# Mixed-field finite-size scaling at a liquid–vapour critical point

I work in the grand canonical ensemble, in a periodic cube of side $L$ and dimension $d=3$. Lengths are in units of the particle diameter $\sigma$, energies in units of an interaction energy $\varepsilon$, and the temperature $T$ in units of $\varepsilon/k_B$. I write $w=1/T$, and $\mu$ is the logarithm of the activity. For $N$ particles with potential energy $U$ the densities are $\rho=N/L^d$ and $u=U/L^d$, and

$$\Xi=\sum_N\frac{1}{N!}\int d^{dN}q\;e^{L^d(\mu\rho-wu)}.$$

My results rest on three premises.

1. The two relevant scaling fields are linear in $w$ and $\mu$ and contain no pressure term:
$$\tau=(w_c-w)+s(\mu-\mu_c),\qquad h=(\mu-\mu_c)+r(w_c-w),\qquad sr\neq1.$$
2. Near the critical point and for large $L$,
$$\ln\Xi=L^df(\tau,h)+\Phi(x,\eta,z),$$
$$x=a\tau L^{1/\nu},\qquad \eta=bhL^{y_h},\qquad z=gL^{-\omega},\qquad \omega=\theta/\nu.$$
The background $f$ is analytic. The nonzero constants $a$, $b$ and $g$ belong to the fluid, and $g$ is the strength of the leading irrelevant field.
3. The function $\Phi$ is that of the Ising class in a periodic cube. It is smooth, and even in $\eta$. I assume the rounded exponents $\nu=0.63$, $\theta=0.52$ and $y_h=2.48$.

## Problem 1. The scaling operators

*Find the densities conjugate to $h$ and $\tau$, and describe the line $h=0$.*

**Solution.** Inverting the definitions of the fields gives

$$w_c-w=\frac{\tau-sh}{1-sr},\qquad \mu-\mu_c=\frac{h-r\tau}{1-sr}.$$

The exponent of the statistical weight differs from its critical value by $L^d[(\mu-\mu_c)\rho+(w_c-w)u]$. I substitute and collect the terms in $h$ and $\tau$. The bracket becomes $hM+\tau E$, with

$$M=\frac{\rho-su}{1-sr},\qquad E=\frac{u-r\rho}{1-sr}.\tag{1}$$

Conversely,

$$\rho=M+sE,\qquad u=E+rM.\tag{2}$$

On the line $h=0$,

$$\mu-\mu_c=r(w-w_c),\qquad \tau=(1-sr)(w_c-w).\tag{3}$$

So $r$ is the slope of this line in the $(w,\mu)$ plane.

## Problem 2. The shape of $P_L(M)$

*Find the cumulants of the distribution $P_L(M)$ on $h=0$, and build a measure of its shape that needs no knowledge of $b$.*

**Solution.** Since $h$ enters the weight as $e^{L^dhM}$, the $n$th cumulant of $M$ is $L^{-nd}\partial_h^n\ln\Xi$. I define

$$m=\frac{L^{d-y_h}}{b}\,(M-\langle M\rangle),\qquad \Phi_n(x,z)=\partial_\eta^n\Phi\big|_{\eta=0}.$$

For $n\ge2$, premise 2 gives

$$\kappa_n(m)=\Phi_n(x,z)+b^{-n}L^{d-ny_h}\,\partial_h^nf.\tag{4}$$

The background term decays at least as fast as $L^{-(2y_h-d)}$, where $2y_h-d=1.96$. The odd $\Phi_n$ vanish because $\Phi$ is even in $\eta$.

At the critical point $x=0$, and $z\to0$ as $L$ grows. The cumulants then tend to $\Phi_n(0,0)$, which contain no constant of the fluid. I call the symmetric distribution with these cumulants the Ising form.

The scale of $m$ cancels in the ratio

$$K_L=\frac{\kappa_4}{\kappa_2^2}=K(x,z)+O(L^{d-2y_h}),\qquad K=\frac{\Phi_4}{\Phi_2^2}.\tag{5}$$

Its value for the Ising form is $K^*=K(0,0)$.

## Problem 3. The apparent critical temperature

*Define $T_c(L)$ as the temperature near $T_c$, on $h=0$, at which $K_L=K^*$. Find its dependence on $L$.*

**Solution.** Let $K_x$ and $K_z$ be the partial derivatives of $K$ at the origin, both taken to be nonzero. The matching condition reads

$$K_xx+K_zz+O(x^2,xz,z^2)+O(L^{d-2y_h})=0.$$

Since $2\omega=1.65$ is smaller than $2y_h-d$, the background decays faster than $z^2$. The solution is therefore

$$x_L=-\frac{K_z}{K_x}\,gL^{-\omega}\,[1+O(L^{-\omega})].$$

At $T_c$ the irrelevant field distorts the shape, and the match is restored by a thermal field that cancels the distortion of $K_L$. Dividing by $aL^{1/\nu}$ gives that field to leading order:

$$\tau_L\simeq-\frac{gK_z}{aK_x}\,L^{-(\theta+1)/\nu}.$$

I convert it to a temperature with (3) and $w_c-w=(T-T_c)/(TT_c)$:

$$\boxed{T_c(L)-T_c\simeq A_T\,L^{-(\theta+1)/\nu}},\qquad A_T=-\frac{T_c^2\,gK_z}{a(1-sr)K_x}.\tag{6}$$

The exponent is $(\theta+1)/\nu=2.41$, and the relative correction is of order $L^{-\omega}$.

Matching a higher even ratio $\kappa_{2n}/\kappa_2^n$, again with nonzero derivatives, repeats this argument with other values of $K_x$ and $K_z$. The amplitude can thus change with the criterion while the exponent stays the same.

## Problem 4. The apparent critical density

*Define $\rho_c(L)$ and $u_c(L)$ as the mean densities at the matching point. Find their dependence on $L$, and express the exponent through the specific-heat exponent $\alpha$.*

**Solution.** On $h=0$ the first derivatives of $\ln\Xi$ give

$$\langle M\rangle=\partial_hf,\qquad \langle E\rangle=\partial_\tau f+aL^{-(d-1/\nu)}\,\partial_x\Phi_0(x,z).$$

The mean of $M$ has no singular part because $\Phi_1=0$. As $d>1/\nu$, the singular part of $\langle E\rangle$ vanishes for large $L$. By (2), the bulk critical values are then $\rho_c=\partial_hf+s\,\partial_\tau f$ and $u_c=\partial_\tau f+r\,\partial_hf$, taken at $\tau=h=0$.

At the matching point $x_L$ and $z$ are both of order $L^{-\omega}$. I may therefore replace $a\,\partial_x\Phi_0$ by $A_u=a\,\partial_x\Phi_0(0,0)$, taken to be nonzero, with a relative error of that order. The background terms move by $O(\tau_L)$, which decays faster than the singular term because $d-1/\nu=1.41$ is smaller than $(\theta+1)/\nu$. With (2) I obtain

$$u_c(L)-u_c\simeq A_uL^{-(d-1/\nu)},\qquad \rho_c(L)-\rho_c\simeq sA_uL^{-(d-1/\nu)}.\tag{7}$$

To bring in $\alpha$, I let $L$ grow at fixed small $\tau\ne0$. For $\Phi$ to be extensive it must grow as $|x|^{d\nu}$, so the singular part of $L^{-d}\ln\Xi$ varies as $|\tau|^{d\nu}$. By definition this power is $2-\alpha$. Hence $\alpha=2-d\nu=0.11$ and $d-1/\nu=(1-\alpha)/\nu$, and for $s\neq0$

$$\boxed{\rho_c(L)-\rho_c\simeq A_\rho\,L^{-(1-\alpha)/\nu}},\qquad A_\rho=sA_u.\tag{8}$$

The leading density shift is the shift of $\langle E\rangle$, passed into $\rho$ by the mixing coefficient $s$. The ratio of the two amplitudes, $A_\rho/A_u$, measures $s$.

## Problem 5. Matching for the square-well fluid

*The pair potential is infinite below unit distance, equals $-1$ between distances $1$ and $\lambda=1.5$, and is zero beyond. Take $L>2\lambda$ and assume that the three premises hold. Express the operators through particle and pair counts, and find conditions that locate the matching point when $s$ is unknown.*

**Solution.** Let $N_b$ be the number of pairs whose nearest-image distance lies inside the well. Then $U=-N_b$, and (1) becomes

$$M=\frac{N+sN_b}{(1-sr)L^3},\qquad E=-\frac{N_b+rN}{(1-sr)L^3}.$$

The weight of an allowed configuration is $e^{\mu N+wN_b}$. The joint distribution of the two integers at one state $(w_0,\mu_0)$ therefore fixes it at another:

$$P(N,N_b)\propto P_0(N,N_b)\,e^{(\mu-\mu_0)N+(w-w_0)N_b}.$$

From it I form the cumulants of $N+s'N_b$ for a trial value $s'$. By (2),

$$\rho-s'u=(1-s'r)(M+cE),\qquad c=\frac{s-s'}{1-s'r}.$$

I scale $M+cE$ in the same way as $m$. The singular parts of its cumulants are $(\partial_\eta+\zeta\partial_x)^n\Phi$, with $\zeta=c\,(a/b)L^{1/\nu-y_h}$. To first order in $\eta$ and $\zeta$,

$$\kappa_3=\eta\,\Phi_4+3\zeta\,\partial_x\Phi_2,\qquad \kappa_5=\eta\,\Phi_6+5\zeta\,\partial_x\Phi_4.$$

I take the determinant $5\Phi_4\,\partial_x\Phi_4-3\Phi_6\,\partial_x\Phi_2$ to be nonzero at the origin. The conditions $\kappa_3=\kappa_5=0$ then have the locally unique solution $\eta=\zeta=0$, that is, $h=0$ and $s'=s$.

The background in (4) displaces this solution by $O(L^{d-3y_h})$. That moves $\langle M\rangle$ by $O(L^{-2y_h})$, which decays faster than the shift (8).

The three conditions

$$\kappa_3=0,\qquad \kappa_5=0,\qquad \kappa_4/\kappa_2^2=K^*$$

thus fix the three unknowns $w$, $\mu$ and $s'$. None of them depends on the normalisation of $M$, so I can match without knowing $r$.

## Problem 6. Extrapolation for the well of range 1.5

*Suppose that the matching of Problem 5 gives the readings below, which are made up for this exercise. Each temperature has an independent standard error of 0.0001, and each number density one of 0.0001. Assume that the leading powers describe all four sizes. Find the critical point and the mixing coefficients.*

| $L$ | $T_c(L)$ | $\mu_c(L)$ | $\rho_c(L)$ | $u_c(L)$ |
|---|---|---|---|---|
| 8 | 1.2161 | -2.9616 | 0.3132 | -0.906 |
| 10 | 1.2176 | -2.9571 | 0.3122 | -0.877 |
| 12 | 1.2186 | -2.9541 | 0.3119 | -0.860 |
| 16 | 1.2192 | -2.9524 | 0.3112 | -0.840 |

**Solution.** Each of (6), (7) and (8) is a straight line $Y=Y_\infty+AX$, where $X$ is the appropriate power of $L$. For four readings with equal error $\delta$, least squares gives

$$A=\frac1S\sum_i(X_i-\bar X)Y_i,\qquad Y_\infty=\bar Y-A\bar X,\qquad \operatorname{var}Y_\infty=\delta^2\left(\frac14+\frac{\bar X^2}{S}\right).$$

Bars denote means over the four sizes, and $S=\sum_i(X_i-\bar X)^2$.

For the temperature I use $X=L^{-(\theta+1)/\nu}$ and find $A_T=-0.59$ and

$$T_c=1.21996\pm0.00010.$$

The squared residuals, in units of $\delta^2$, sum to $\chi^2=2.0$ for two degrees of freedom. Had I left $\theta$ out and used $X=L^{-1/\nu}$, the intercept would have been 1.2209, higher by 9.4 times the standard error just found.

The fit with the power $L^{-(\theta+1)/\nu}$ of (6) and the fit with $L^{-1/\nu}$ both pass close to the four readings, but they separate beyond the largest box, $L=16$. I plot them against $1/L$, with $\nu=0.63$ and $\theta=0.52$ held fixed, so that the infinite system lies at the left edge. There the first has levelled off at $T_c=1.21996$, while the second ends 0.0010 higher.

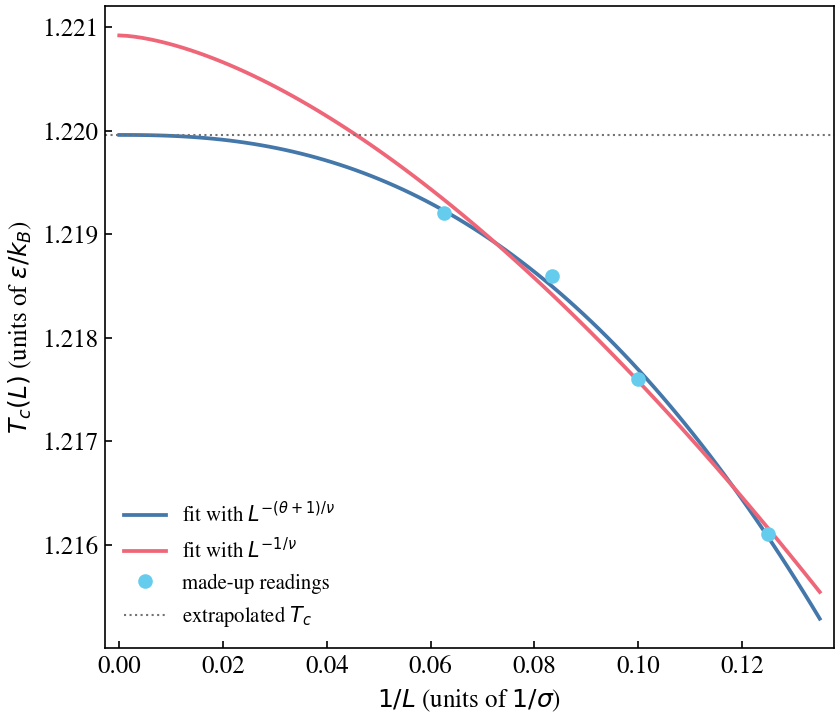

For the densities I use $X=L^{-(1-\alpha)/\nu}$. The number density gives $A_\rho=0.059$, $\chi^2=2.5$ and

$$\rho_c=0.31005\pm0.00015.$$

The energy density gives $A_u=-1.99$ and $u_c=-0.800$. By (8), $s=A_\rho/A_u=-0.030$.

All four matching points lie on $h=0$. By (3), the slope of $\mu_c(L)$ against $1/T_c(L)$ is therefore $r=-4.4$, and the same line at $w=1/T_c$ gives $\mu_c=-2.950$. The normalising factor in (1) is $1-sr=0.87$.

These values belong to the made-up readings, and the errors are statistical ones at fixed exponents. The largest box still lies 0.0008 below $T_c$ and 0.0012 above $\rho_c$. By (6) and (8), doubling its side would divide the temperature shift by 5.32 and the density shift by 2.66.